# Appendix: Loop-length limit and reflected load of a toroidal plasma source

## Model, conventions and result

A closed plasma loop of length $L$ passes once through a magnetic core of cross-section $A_{\mathrm{core}}$. A primary winding of $N$ turns on the same core is driven by a sinusoidal voltage of frequency $f$, with $\omega = 2\pi f$. The plasma is the one-turn secondary of this transformer.

The following conventions hold throughout.

- Lower-case $v$ and $i$ are instantaneous values. Field and voltage magnitudes with the subscript rms are root-mean-square values.
- The core flux $\Phi$ is positive in the direction in which a positive primary current $i_1$ drives it. The plasma current $i_p$ is positive when its magnetomotive force opposes that of $i_1$.
- $E_{\mathrm{rms}}$ is the rms value of the tangential field averaged along the loop, so the rms loop voltage is $V_{\mathrm{rms}} = E_{\mathrm{rms}}L$.
- The plasma is resistive, $v_p = R_p i_p$, with $R_p$ constant over a cycle. $P$ is the mean power that it absorbs.
- $B$ is uniform over the core section, has zero time average, and must not exceed $B_{\mathrm{sat}}$ in magnitude.

The condition for avoiding saturation is

$$L \le L_{\max} = \frac{2\pi f\,B_{\mathrm{sat}}A_{\mathrm{core}}}{\sqrt2\,E_{\mathrm{rms}}}, \tag{1}$$

and the resistance reflected to the primary is

$$R = N^2R_p = \frac{N^2(E_{\mathrm{rms}}L)^2}{P}. \tag{2}$$

For perfect flux coupling and a finite core permeability, $R$ is the resistive branch of a parallel input circuit, whose other branch is the magnetising reactance. The input impedance itself becomes $R$ when the magnetising reactance tends to infinity.

## First derivation: volt-seconds and instantaneous power

**Saturation.** All flux that links the plasma runs in the core. With the stated current directions, Faraday's law around the plasma loop reads

$$v_p = \frac{d\Phi}{dt} = A_{\mathrm{core}}\frac{dB}{dt}. \tag{3}$$

Choose the time origin so that $v_p = \sqrt2\,E_{\mathrm{rms}}L\sin\omega t$. Between $t=0$ and $t=\pi/\omega$ this voltage is non-negative, so $B$ rises from its minimum to its maximum. Because $B$ is sinusoidal with zero average, these extremes are $-\hat B$ and $+\hat B$. Integration of equation (3) over the half-cycle gives

$$2\hat B A_{\mathrm{core}} = \int_0^{\pi/\omega}\sqrt2\,E_{\mathrm{rms}}L\sin\omega t\,dt = \frac{2\sqrt2\,E_{\mathrm{rms}}L}{\omega}.$$

The peak flux density is therefore

$$\hat B = \frac{\sqrt2\,E_{\mathrm{rms}}L}{\omega A_{\mathrm{core}}}. \tag{4}$$

Setting $\hat B \le B_{\mathrm{sat}}$ and solving for $L$ gives equation (1).

**Reflected load.** The same flux links each of the $N$ primary turns. With no winding resistance, the applied primary voltage is

$$v_1 = N\frac{d\Phi}{dt} = Nv_p.$$

Let the core be lossless and let its permeability tend to infinity at fixed $B$. Its magnetic energy density $B^2/(2\mu)$ then tends to zero, so the power entering the primary equals the power entering the plasma at each instant:

$$v_1i_1 = v_pi_p.$$

Substitution of $v_1=Nv_p$ gives $i_1=i_p/N$ wherever $v_p\ne0$, and continuity extends this relation to the zeros of $v_p$. Hence

$$\frac{v_1}{i_1} = N^2\frac{v_p}{i_p} = N^2R_p.$$

The mean plasma power fixes $R_p$:

$$P = \frac{\omega}{2\pi}\int_0^{2\pi/\omega}\frac{v_p^2}{R_p}\,dt = \frac{(E_{\mathrm{rms}}L)^2}{R_p}. \tag{5}$$

Solving equation (5) for $R_p$ and multiplying by $N^2$ gives equation (2).

## Second derivation: magnetic energy and Lagrange's equations

**Equations of motion.** This route starts from Ampère's law and the magnetic energy. Faraday's law is not a premise. Let the core have a mean magnetic path length $\ell$ and a constant permeability $\mu$. Ampère's law gives

$$H\ell = Ni_1-i_p, \qquad B=\mu H.$$

The magnetic energy is

$$T = \frac12\mu H^2A_{\mathrm{core}}\ell = \frac12\Lambda(Ni_1-i_p)^2, \qquad \Lambda=\frac{\mu A_{\mathrm{core}}}{\ell}. \tag{6}$$

Take the transported charges $q_1$ and $q_p$ as coordinates, with $i_1=\dot q_1$ and $i_p=\dot q_p$. The energy $T$ serves as the kinetic term. Plasma dissipation enters through the Rayleigh function $D=\frac12R_pi_p^2$, and $v_1$ is the generalised force on $q_1$. Lagrange's equations are

$$\frac{d}{dt}\frac{\partial T}{\partial i_1}=v_1, \qquad \frac{d}{dt}\frac{\partial T}{\partial i_p}+\frac{\partial D}{\partial i_p}=0.$$

Inserting $T$ and $D$ gives

$$N\Lambda\frac{d}{dt}(Ni_1-i_p)=v_1, \qquad -\Lambda\frac{d}{dt}(Ni_1-i_p)+R_pi_p=0.$$

For the periodic state, use rms phasors with time factor $e^{j\omega t}$:

$$\begin{pmatrix} j\omega N^2\Lambda & -j\omega N\Lambda\\ -j\omega N\Lambda & R_p+j\omega\Lambda\end{pmatrix}\begin{pmatrix}I_1\\I_p\end{pmatrix}=\begin{pmatrix}V_1\\0\end{pmatrix}. \tag{7}$$

**Saturation.** The second row of equation (7) can be arranged as

$$NI_1-I_p=\frac{R_pI_p}{j\omega\Lambda}.$$

Multiplication by $\mu/\ell=\Lambda/A_{\mathrm{core}}$ converts the net ampere-turns into the flux-density phasor:

$$B_{\mathrm{ph}}=\frac{R_pI_p}{j\omega A_{\mathrm{core}}}.$$

The permeability and the path length have cancelled. Since $|R_pI_p|=E_{\mathrm{rms}}L$, the peak flux density is

$$\hat B=\sqrt2\,|B_{\mathrm{ph}}|=\frac{\sqrt2\,E_{\mathrm{rms}}L}{\omega A_{\mathrm{core}}}.$$

The requirement $\hat B\le B_{\mathrm{sat}}$ again gives equation (1).

**Reflected load.** The second row also gives

$$I_p=\frac{j\omega N\Lambda}{R_p+j\omega\Lambda}I_1.$$

Insertion into the first row yields the input impedance

$$Z=\frac{V_1}{I_1}=\frac{j\omega N^2\Lambda R_p}{R_p+j\omega\Lambda}, \tag{8}$$

whose reciprocal separates into two parallel branches:

$$\frac1Z=\frac1{N^2R_p}+\frac1{j\omega N^2\Lambda}. \tag{9}$$

The resistive branch is $N^2R_p$, and the magnetising branch has reactance $X_m=\omega N^2\Lambda$. The mean plasma power is $P=|I_p|^2R_p=(E_{\mathrm{rms}}L)^2/R_p$, so the resistive branch equals $R$ in equation (2). As $\Lambda\to\infty$ at fixed $R_p$, equation (8) gives $Z\to R$.

## Consequences for a high-field F₂-fed loop

At fixed frequency and core, doubling $E_{\mathrm{rms}}$ halves $L_{\max}$. At fixed $L$, $N$ and $P$, it quadruples $R$. For a loop at the saturation limit, insertion of equation (1) into equation (2) gives

$$R_{\mathrm{lim}}=\frac{N^2(\omega B_{\mathrm{sat}}A_{\mathrm{core}})^2}{2P}. \tag{10}$$

The field has cancelled: at given $P$, a higher sustaining field shortens the permitted loop but leaves the reflected resistance at the limit unchanged.

Consider a model F₂-fed loop at 3 Torr. Its assumed sustaining field is 10 V/cm rms, its assumed length is 60 cm, and its assumed absorbed power is 9 kW. The gas and its pressure enter the equations through the field and power assigned to this operating point.

The assumed drive frequency is 400 kHz. The core has an assumed section of 40 cm², an assumed saturation flux density of 0.3 T, an assumed relative permeability of 3000 and an assumed magnetic path length of 50 cm. The primary has an assumed 4 turns.

| Quantity of the model loop | Value |
|---|---:|
| Maximum loop length $L_{\max}$ | 2.13 m |
| Rms loop voltage | 600 V |
| Peak flux density $\hat B$ | 0.0844 T |
| Plasma resistance $R_p$ | 40 Ω |
| Reflected parallel resistance $R$ | 640 Ω |
| Magnetising reactance $X_m$ | 1210 Ω |
| Input impedance magnitude $\lvert Z\rvert$ | 566 Ω |
| Reflected resistance at the limit $R_{\mathrm{lim}}$ | 8090 Ω |

The assumed loop is shorter than $L_{\max}$ and so satisfies the saturation condition. Its input impedance magnitude is smaller than $R$ because the magnetising branch carries current in parallel with the reflected plasma resistance.

The limit $\Lambda\to\infty$ of equation (8), in which $Z\to R$, is illustrated by plotting $|Z|$ against the relative permeability of the core, with $R_p$ = 40 Ω, $N$ = 4, $f$ = 400 kHz and the core dimensions held fixed. At low permeability $|Z|$ follows the magnetising reactance $X_m$, and at high permeability it levels off at $R$. The two branches are equal in magnitude at a relative permeability of 1580, so the model core lies on the resistive side of the crossover but still visibly below the limit.

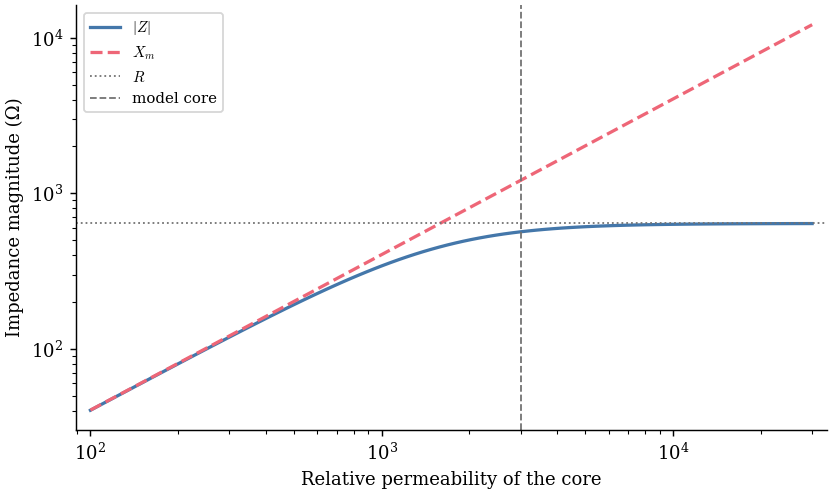

## What each route assumes

**Both routes** assume a sinusoidal steady state, a plasma resistance constant over the cycle, and lossless windings and core. All magnetic flux is confined to the core and links every primary turn and the plasma loop. There is therefore no leakage inductance, and capacitive currents are omitted. The flux density is uniform over the core section and has no constant component.

**The volt-second route** takes Faraday's law as its premise. Its saturation condition needs no relation between $B$ and $H$. Its load result additionally assumes that the core stores no magnetic energy, which removes the magnetising current and makes the whole input impedance equal to $R$.

**The energy route** takes Ampère's law without displacement current, the magnetic energy and Lagrange's equations as its premises. It assumes a constant permeability up to $B_{\mathrm{sat}}$ and a uniform $H$ along the magnetic path. It permits finite stored energy, and therefore identifies $R$ as the parallel resistance in equation (9). The further limit $\Lambda\to\infty$ is needed to make $R$ the whole input impedance.